\section{From Hund's case (a) to case (b): the Hill--Van Vleck formula}

We treat a model of a diatomic molecule in a doublet state with $\Lambda\ge1$, whose Hamiltonian consists of the spin--orbit interaction and the rotational kinetic energy of the nuclei. The spin--orbit interaction conserves the projection of the spin on the internuclear axis, while the rotational energy contains a non-adiabatic term that changes this projection. The following problems derive the levels and eigenvectors that result from the two together.

\paragraph{Conventions.}
Angular momenta are in units of $\hbar$, and energies are term values, that is, energies divided by $hc$. The electronic orbital angular momentum is $\mathbf L$, the electron spin is $\mathbf S$, and the angular momentum of the rotating nuclei is $\mathbf R$. Nuclear spin is omitted, so the total angular momentum is $\mathbf J=\mathbf R+\mathbf L+\mathbf S$. We also use $\mathbf N=\mathbf J-\mathbf S$. Components refer to molecule-fixed axes with $z$ along the bond. The eigenvalues of $L_z$, $S_z$ and $J_z$ are $\Lambda$, $\Sigma$ and $\Omega$. Since $R_z=0$, they obey $\Omega=\Lambda+\Sigma$.

With the electronic states referred to these axes, the components of $\mathbf J$ commute with those of $\mathbf L$ and $\mathbf S$. The components of $\mathbf S$ obey $[S_x,S_y]=iS_z$, whereas those of $\mathbf J$ obey the anomalous rule $[J_x,J_y]=-iJ_z$. Hence $S_+=S_x+iS_y$ raises $\Sigma$, but $J_+=J_x+iJ_y$ lowers $\Omega$. We choose the phases so that
\begin{equation}
\begin{aligned}
S_\pm|S,\Sigma\rangle&=\sqrt{S(S+1)-\Sigma(\Sigma\pm1)}\;|S,\Sigma\pm1\rangle,\\
J_\mp|J,\Omega\rangle&=\sqrt{J(J+1)-\Omega(\Omega\pm1)}\;|J,\Omega\pm1\rangle .
\end{aligned}
\label{eq:ladder}
\end{equation}
States of definite $\Lambda$, $\Sigma$, $J$ and $\Omega$ form the basis of Hund's case (a). States of definite $\Lambda$, $N$ and $J$, where $N(N+1)$ is the eigenvalue of $\mathbf N^2$, form the basis of case (b).

\paragraph{Premises.}
All results below rest on three premises.
\begin{enumerate}
\item The bond length $r$ is fixed, so that $B=\hbar/(4\pi c\mu r^2)$, with $\mu$ the reduced mass, is a positive constant.
\item The Hamiltonian is projected on one electronic state with $S=\tfrac12$ and orbital projections $\pm\Lambda$, where $\Lambda\ge1$. Matrix elements to other electronic states are dropped.
\item Within this state the spin--orbit interaction is $AL_zS_z$ with constant $A$. There is no spin--rotation interaction and no external field.
\end{enumerate}
Up to a constant electronic energy the Hamiltonian is then
\begin{equation}
H=B\,(R_x^2+R_y^2)+AL_zS_z ,\qquad Y\equiv A/B .
\label{eq:start}
\end{equation}

\subsection*{Problem 1. The non-adiabatic term}

Express Eq.~\eqref{eq:start} through $\mathbf J$ and $\mathbf S$ within the chosen electronic state, and identify the term that couples different adiabatic states.

\paragraph{Solution.}
Inserting $\mathbf R=\mathbf N-\mathbf L$ gives
\begin{equation}
R_x^2+R_y^2=N_x^2+N_y^2+(L_x^2+L_y^2)-(N_+L_-+N_-L_+).
\end{equation}
The last bracket changes $L_z$ by one unit. The projections present in the chosen state differ by $0$ or $2\Lambda\ge2$, so the projection removes this bracket. The operator $L_x^2+L_y^2$ commutes with $L_z$ and acts on neither spin nor rotation. It adds the same constant to every level, and we absorb it in the zero of energy.

The remaining operator conserves $L_z$, so the blocks $+\Lambda$ and $-\Lambda$ are uncoupled. Space inversion commutes with $H$ and reverses the signs of $\Lambda$, $\Sigma$ and $\Omega$ together, so the two blocks have the same spectrum. Every level found below is therefore twofold degenerate, in addition to its $2J+1$ orientations in space, and it suffices to treat $+\Lambda$. Since $N_z=\Omega-\Sigma=\Lambda$,
\begin{equation}
H=B\,(\mathbf N^2-\Lambda^2)+A\Lambda S_z .
\label{eq:HN}
\end{equation}
Now use $N_x=J_x-S_x$, $N_y=J_y-S_y$ and $2(J_xS_x+J_yS_y)=J_+S_-+J_-S_+$:
\begin{equation}
H=B\,(\mathbf J^2-J_z^2+\mathbf S^2-S_z^2)+A\Lambda S_z-B\,(J_+S_-+J_-S_+).
\label{eq:HJ}
\end{equation}
For clamped nuclei the Hamiltonian reduces to $A\Lambda S_z$, so the adiabatic states have definite $\Sigma$. The last term of Eq.~\eqref{eq:HJ}, called the $S$-uncoupling term, comes from the nuclear kinetic energy. By Eq.~\eqref{eq:ladder} it changes $\Sigma$ and $\Omega$ by the same unit step at fixed $J$ and $\Lambda$. It is the non-adiabatic coupling between the two spin--orbit components.

\subsection*{Problem 2. The matrix in the case (a) basis}

Find the matrix of $H$ at fixed $J$. Use the abbreviations
\begin{equation}
x=J+\tfrac12,\qquad X=x^2-\Lambda^2,\qquad \delta=\tfrac12\,(Y-2)\Lambda .
\label{eq:abbr}
\end{equation}

\paragraph{Solution.}
Let $|+\rangle$ and $|-\rangle$ be the states with $\Sigma=\pm\tfrac12$ and $\Omega=\Lambda\pm\tfrac12$. Because $J\ge|\Omega|$, both exist for $J\ge\Lambda+\tfrac12$. The quantum number $J$ is half-odd, so $x$ is an integer.

For the diagonal elements we need $J(J+1)=x^2-\tfrac14$, $\Omega^2=\Lambda^2\pm\Lambda+\tfrac14$ and $S(S+1)-\Sigma^2=\tfrac12$. Equation~\eqref{eq:HJ} gives
\begin{equation}
\langle\pm|H|\pm\rangle=B\,(X\mp\Lambda)\pm\tfrac12A\Lambda=B\,(X\pm\delta).
\end{equation}
The two elements differ by $2B\delta=(A-2B)\Lambda$. The part $A\Lambda$ is the spin--orbit interval, and the part $-2B\Lambda$ comes from the term $-BJ_z^2$.

The operator $J_-S_+$ takes $|-\rangle$ to $|+\rangle$. Its spin factor is 1, and its rotational factor is
\begin{equation}
\sqrt{J(J+1)-(\Lambda-\tfrac12)(\Lambda+\tfrac12)}=\sqrt X .
\end{equation}
In the order $|+\rangle,|-\rangle$ the matrix is therefore
\begin{equation}
H=B\begin{pmatrix}X+\delta&-\sqrt X\\-\sqrt X&X-\delta\end{pmatrix}
=B\left(X+\delta\,\sigma_z-\sqrt X\,\sigma_x\right),
\label{eq:matrix}
\end{equation}
where $\sigma_x$ and $\sigma_z$ are Pauli matrices. The coupling grows with $J$, while the difference of the diagonal elements stays fixed.

For $J=\Lambda-\tfrac12$ the state $|+\rangle$ does not exist. Here $X=0$, and the block consists of the single state $|-\rangle$ with the term value
\begin{equation}
F_0=-B\delta=B\Lambda-\tfrac12A\Lambda .
\label{eq:single}
\end{equation}

\subsection*{Problem 3. The term values}

Diagonalise Eq.~\eqref{eq:matrix}. Decide to which branch the single level \eqref{eq:single} belongs, and find which values of $Y$ give the same pairs of levels.

\paragraph{Solution.}
The Pauli matrices anticommute and square to unity, so the traceless part of $H/B$ has the square $W^2$ with
\begin{equation}
W=\sqrt{X+\delta^2}=\sqrt{x^2+\eta},\qquad \eta=\tfrac14\,Y(Y-4)\Lambda^2 .
\label{eq:W}
\end{equation}
The second form follows from $(Y-2)^2-4=Y(Y-4)$. The eigenvalues are $B(X\mp W)$. Written out, they are the Hill--Van Vleck formula
\begin{equation}
F_{1,2}(J)=B\left[(J+\tfrac12)^2-\Lambda^2\mp\tfrac12\sqrt{4(J+\tfrac12)^2+Y(Y-4)\Lambda^2}\,\right],
\label{eq:HVV}
\end{equation}
valid for $J\ge\Lambda+\tfrac12$. The upper sign defines $F_1$, the lower of the two levels. Their separation $2BW$ is at least $2B\sqrt X>0$, so two levels of the same $J$ do not cross as $Y$ varies.

At $X=0$ the two expressions \eqref{eq:HVV} become $\mp B|\delta|$, and Eq.~\eqref{eq:single} selects one of them. The level $J=\Lambda-\tfrac12$ continues the $F_1$ branch for $Y>2$ and the $F_2$ branch for $Y<2$.

The replacement $Y\to4-Y$ reverses $\delta$ and leaves $W$ unchanged. The sum and the difference of a pair,
\begin{equation}
F_1+F_2=2BX,\qquad (F_2-F_1)^2=4B^2(X+\delta^2),
\label{eq:sumdiff}
\end{equation}
thus determine $B$ and $|Y-2|$, but do not distinguish $Y$ from $4-Y$. The single level, which is odd in $\delta$, does distinguish them.

\subsection*{Problem 4. The case (a) limit}

For $Y\ne2$ and $X\ll\delta^2$, show that each spin--orbit component has the levels of a rotor with its own effective rotational constant. Bound the error of this description.

\paragraph{Solution.}
Label each root by the diagonal element to which it reduces when the coupling is removed:
\begin{equation}
F_\pm=BX\pm B\delta\sqrt{1+X/\delta^2},\qquad \Omega=\Lambda\pm\tfrac12 .
\end{equation}
For $Y>2$ we have $F_-=F_1$ and $F_+=F_2$; for $Y<2$ the assignment is reversed. The binomial series in $t=X/\delta^2$ converges for $t<1$ and diverges for $t>1$. Its first terms give
\begin{equation}
F_\pm=\pm\tfrac12(A-2B)\Lambda+B_\pm X\mp\frac{BX^2}{(Y-2)^3\Lambda^3}+\dots,
\label{eq:casea}
\end{equation}
where
\begin{equation}
B_\pm=B\left(1\pm\frac1{2\delta}\right)=B\left[1\pm\frac{B}{(A-2B)\Lambda}\right].
\label{eq:Beff}
\end{equation}
Since $X=J(J+1)+\tfrac14-\Lambda^2$, the term linear in $X$ is a rotor energy with the constant $B_\pm$, apart from a shift independent of $J$. If $|Y|\gg J$, with $J\ge\Lambda+\tfrac12$, then $X\ll\delta^2$ and $|A|\gg2B$ both hold. To first order in $1/Y$ the constants are then
\begin{equation}
B_\pm\simeq B\left(1\pm\frac{B}{A\Lambda}\right).
\label{eq:Bsimple}
\end{equation}
The mean of the two constants is $B$. For either sign of $\delta$, the component that lies lower has the smaller constant: the coupling pushes the two levels apart by an amount that grows with $X$.

To bound the error, use the identity
\begin{equation}
1+\tfrac12t-\sqrt{1+t}=\tfrac12\left(\sqrt{1+t}-1\right)^2 .
\label{eq:rem}
\end{equation}
For $t\ge0$ it shows that $\sqrt{1+t}-1\le t/2$, and hence that both sides lie between $0$ and $t^2/8$. Stopping Eq.~\eqref{eq:casea} after the term linear in $X$ therefore causes an error of at most $BX^2/(8|\delta|^3)$ in each level.

\subsection*{Problem 5. The case (b) pattern}

Evaluate the term values for $Y=0$, for $Y=4$, and for large $J$ at any fixed $Y$. In the last case find the splitting of two levels with the same label $N$.

\paragraph{Solution.}
For $Y=0$ or $Y=4$ we have $\eta=0$ and $W=x$, so that $F_{1,2}=B[x(x\mp1)-\Lambda^2]$. Now $x(x-1)$ equals $N(N+1)$ for $N=J-\tfrac12$, and $x(x+1)$ equals $N(N+1)$ for $N=J+\tfrac12$. Hence
\begin{equation}
F_{1,2}=B\,[N(N+1)-\Lambda^2],\qquad N=J\mp\tfrac12 .
\label{eq:caseb}
\end{equation}
The levels $F_1(N+\tfrac12)$ and $F_2(N-\tfrac12)$ coincide.

For $Y=0$, Eq.~\eqref{eq:HN} shows that the eigenstates are those of $\mathbf N^2$, so $N$ is a quantum number. The single level lies at $F_0=B\Lambda$, which is Eq.~\eqref{eq:caseb} with $N=\Lambda$. For $Y=4$ the single level lies at $-B\Lambda$, which is Eq.~\eqref{eq:caseb} with $N=\Lambda-1$. Its state is still $|-\rangle$, however, and has $N=\Lambda$. At $Y=4$ the symbol $N$ in Eq.~\eqref{eq:caseb} is thus a label of the energies, and the eigenvectors need the separate treatment of Problem 6.

For other values of $Y$, expand $W=x\sqrt{1+\eta/x^2}$. The series converges for $x^2>|\eta|$ and diverges for $x^2<|\eta|$. Its first terms give
\begin{equation}
F_{1,2}=B\,[N(N+1)-\Lambda^2]\mp\frac{B\,Y(Y-4)\Lambda^2}{8(J+\tfrac12)}+O(x^{-3}),
\label{eq:largeJ}
\end{equation}
again with $N=J\mp\tfrac12$. The correction vanishes as $J\to\infty$, so the pattern \eqref{eq:caseb} is approached for every fixed $Y$.

At fixed $N\ge\Lambda+1$, the level $F_2$ has $x=N$ and the level $F_1$ has $x=N+1$. Their splitting is
\begin{equation}
\begin{aligned}
\Delta_N&=F_2(N-\tfrac12)-F_1(N+\tfrac12)\\
&=B\left[\sqrt{N^2+\eta}+\sqrt{(N+1)^2+\eta}-(2N+1)\right].
\end{aligned}
\label{eq:split}
\end{equation}
For $N^2\gg|\eta|$ this becomes
\begin{equation}
\Delta_N\simeq\frac{B\,Y(Y-4)\Lambda^2}{8}\,\frac{2N+1}{N(N+1)},
\label{eq:splitas}
\end{equation}
which falls off as $1/N$.

\subsection*{Problem 6. The eigenvectors and the point of transition}

Find the weight $P_a$ of the case (a) state $|-\rangle$ and the weight $P_b$ of the case (b) state $N=J-\tfrac12$ in the eigenvector of $F_1$. For $Y>2$, find where the two weights are equal.

\paragraph{Solution.}
For $X>0$ define an angle $\theta$ between $0$ and $\pi$ by $\cos\theta=-\delta/W$ and $\sin\theta=\sqrt X/W$. Equation~\eqref{eq:matrix} becomes
\begin{equation}
H=BX-BW\,(\sigma_z\cos\theta+\sigma_x\sin\theta).
\end{equation}
The bracket has the eigenvalues $+1$ and $-1$, which belong to $F_1$ and $F_2$. The corresponding eigenvectors are
\begin{equation}
\begin{aligned}
|F_1\rangle&=\cos\tfrac\theta2\,|+\rangle+\sin\tfrac\theta2\,|-\rangle,\\
|F_2\rangle&=-\sin\tfrac\theta2\,|+\rangle+\cos\tfrac\theta2\,|-\rangle .
\end{aligned}
\end{equation}
The first weight is therefore
\begin{equation}
P_a=\sin^2\tfrac\theta2=\frac12\left[1+\frac{(Y-2)\Lambda}{2W}\right].
\label{eq:Pa}
\end{equation}

The case (b) states are the eigenvectors at $Y=0$, where $\delta=-\Lambda$ and $W=x$. Their angle $\theta_0$ obeys $\cos\theta_0=\Lambda/x$ and $\sin\theta_0=\sqrt X/x$. The overlap of $|F_1\rangle$ with the state $N=J-\tfrac12$ is $\cos[(\theta-\theta_0)/2]$. With $\cos(\theta-\theta_0)=(X-\delta\Lambda)/(xW)$ and $X-\delta\Lambda=x^2-\tfrac12Y\Lambda^2$ we obtain
\begin{equation}
P_b=\frac12\left[1+\frac{x^2-\tfrac12Y\Lambda^2}{xW}\right].
\label{eq:Pb}
\end{equation}
By orthogonality, $P_a$ is also the weight of $|+\rangle$ in $|F_2\rangle$, and $P_b$ is the weight of $N=J+\tfrac12$ in $|F_2\rangle$.

For $Y>2$ and $X\ll\delta^2$, the weight $P_a$ is close to 1. As $J\to\infty$ at fixed $Y$, $P_a\to\tfrac12$ and $P_b\to1$: the two spin projections on the axis become equally probable, and $N$ becomes sharp. At $Y=4$, Eq.~\eqref{eq:Pb} gives $P_b=1-\Lambda^2/x^2$. The eigenvectors at $Y=4$ thus mix the two values of $N$, although the energies follow the case (b) pattern.

The difference of the two weights factorises:
\begin{equation}
P_a-P_b=\frac{(\tfrac12Y\Lambda-x)(x+\Lambda)}{2xW}.
\end{equation}
For $Y>2$ the eigenvectors are therefore closer to case (a) when $x<\tfrac12Y\Lambda$ and closer to case (b) when $x>\tfrac12Y\Lambda$. We define the point of transition by equality of the weights, with $J$ treated as continuous. There $W^2=\tfrac12Y(Y-2)\Lambda^2$, so the point $J_c$ and the common weight $P_c$ are
\begin{equation}
J_c=\tfrac12\,(Y\Lambda-1),\qquad P_c=\frac12\left[1+\sqrt{\frac{Y-2}{2Y}}\,\right].
\label{eq:Jc}
\end{equation}

\subsection*{Problem 7. A model of SiH in its $X\,{}^2\Pi$ state}

Model the $X\,{}^2\Pi$ state of SiH by Eq.~\eqref{eq:start} with $\Lambda=1$ and the assumed parameters $B=7.5\ \mathrm{cm^{-1}}$ and $Y=19$. All numbers below are results of this model.
\begin{enumerate}
\item Tabulate term values and weights, and find what distinguishes the spectrum from that with $4-Y$ in place of $Y$.
\item Find the effective rotational constants, and compare the lower one with the first rotational interval.
\item Find the ranges of the two expansions and the point of transition.
\item Find the doublet splitting at $N=20$.
\end{enumerate}

\paragraph{Solution.}
(1) The parameters give $A=142.5\ \mathrm{cm^{-1}}$, $\delta=8.5$ and $\eta=71.25$. Since $Y>2$, the $F_1$ levels start as the $^2\Pi_{1/2}$ component and the $F_2$ levels as the $^2\Pi_{3/2}$ component. The single level $J=\tfrac12$ belongs to $F_1$; it has $\Omega=\tfrac12$ and $N=1$, so that $P_a=1$ and $P_b=0$. Equations~\eqref{eq:single}, \eqref{eq:HVV}, \eqref{eq:Pa} and \eqref{eq:Pb} give the following values, with the zero of energy of Eq.~\eqref{eq:HN}.

\begin{center}
\begin{tabular}{crrcc}
\hline
$J$ & $F_1/\mathrm{cm^{-1}}$ & $F_2/\mathrm{cm^{-1}}$ & $P_a$ & $P_b$\\
\hline
$1/2$ & $-63.75$ & -- & $1$ & $0$\\
$3/2$ & $-42.56$ & $87.56$ & $0.990$ & $0.341$\\
$5/2$ & $-7.19$ & $127.19$ & $0.974$ & $0.491$\\
$9/2$ & $106.42$ & $253.58$ & $0.933$ & $0.658$\\
$17/2$ & $507.46$ & $692.54$ & $0.844$ & $0.822$\\
$19/2$ & $644.35$ & $840.65$ & $0.825$ & $0.846$\\
$41/2$ & $3130.25$ & $3469.75$ & $0.688$ & $0.954$\\
\hline
\end{tabular}
\end{center}

By Eq.~\eqref{eq:sumdiff}, the value $Y=-15$ would give the same term values for every $J\ge\tfrac32$. It would place the level $J=\tfrac12$ at $+63.75\ \mathrm{cm^{-1}}$, at the foot of the upper branch.

(2) The constant terms of Eq.~\eqref{eq:casea} are separated by $A-2B=127.5\ \mathrm{cm^{-1}}$. Equation~\eqref{eq:Beff} gives
\begin{equation}
B_-=7.059\ \mathrm{cm^{-1}}\quad(^2\Pi_{1/2}),\qquad
B_+=7.941\ \mathrm{cm^{-1}}\quad(^2\Pi_{3/2}).
\end{equation}
The simpler form \eqref{eq:Bsimple} gives $7.105$ and $7.895\ \mathrm{cm^{-1}}$. Its shifts from $B$ are smaller by the factor $(Y-2)/Y=0.895$.

Between $J=\tfrac12$ and $J=\tfrac32$ the variable $X$ rises from 0 to 3, so the first interval of the lower branch corresponds to the rotational constant
\begin{equation}
\tfrac13\left[F_1(\tfrac32)-F_0\right]=7.063\ \mathrm{cm^{-1}}.
\end{equation}
This exceeds $B_-$ by $0.00449\ \mathrm{cm^{-1}}$, within the bound $3B/(8\delta^3)=0.00458\ \mathrm{cm^{-1}}$ that follows from Problem 4.

(3) The case (a) series requires $x<\sqrt{\delta^2+1}=8.56$ and thus converges for $J\le\tfrac{15}2$. The large-$J$ series requires $x>\sqrt\eta=8.44$ and thus converges for $J\ge\tfrac{17}2$. Neither series covers both ranges, whereas Eq.~\eqref{eq:HVV} does. Equation~\eqref{eq:Jc} gives $J_c=9$ and $P_c=0.834$. The eigenvectors are closer to case (a) up to $J=\tfrac{17}2$ and closer to case (b) from $J=\tfrac{19}2$ on, as the two corresponding rows of the table show.

The case (a) weight $P_a$ falls slowly from 1 towards $\tfrac12$, while the case (b) weight $P_b$ rises from 0 towards 1 and overtakes it at $J_c=9$. The curves are Eqs.~\eqref{eq:Pa} and \eqref{eq:Pb} for $\Lambda=1$ and $Y=19$, with $J$ treated as continuous. They cross at $P_c=0.834$, so at every $J$ one of the two basis states carries at least this weight in $|F_1\rangle$.

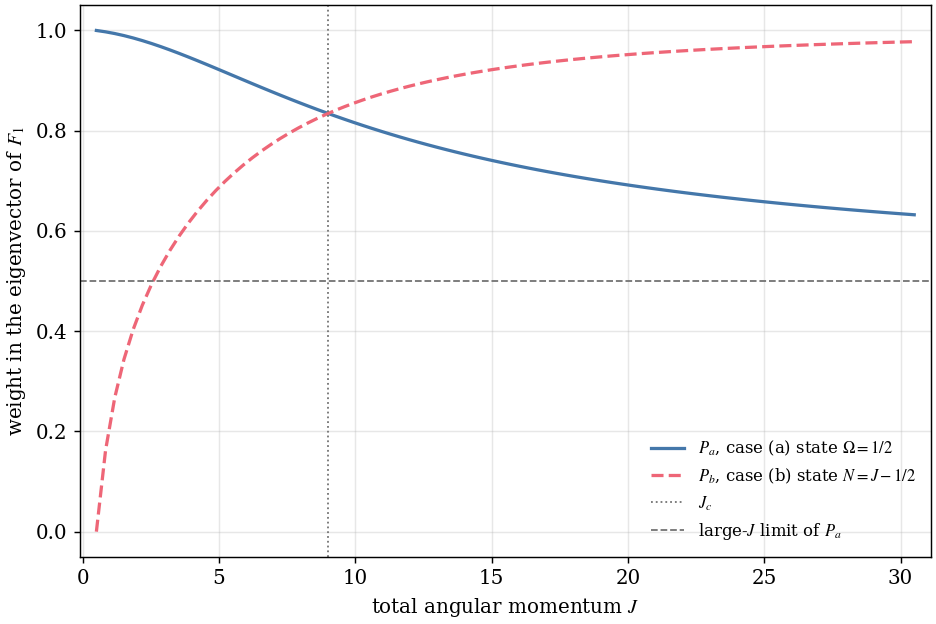

(4) At $N=20$, Eq.~\eqref{eq:split} gives $\Delta_N=25.1\ \mathrm{cm^{-1}}$, with the level $J=N+\tfrac12$ lying below the level $J=N-\tfrac12$. The asymptotic form \eqref{eq:splitas} gives $26.1\ \mathrm{cm^{-1}}$; it is larger because, by Eq.~\eqref{eq:rem}, the linear expansion overestimates each square root. The splitting is the fraction $0.080$ of the interval $2B(N+1)=315\ \mathrm{cm^{-1}}$ between $N$ and $N+1$ in Eq.~\eqref{eq:caseb}. The $S$-uncoupling term has thus turned the two separate $\Omega$ ladders of low $J$ into one ladder of spin doublets labelled by $N$.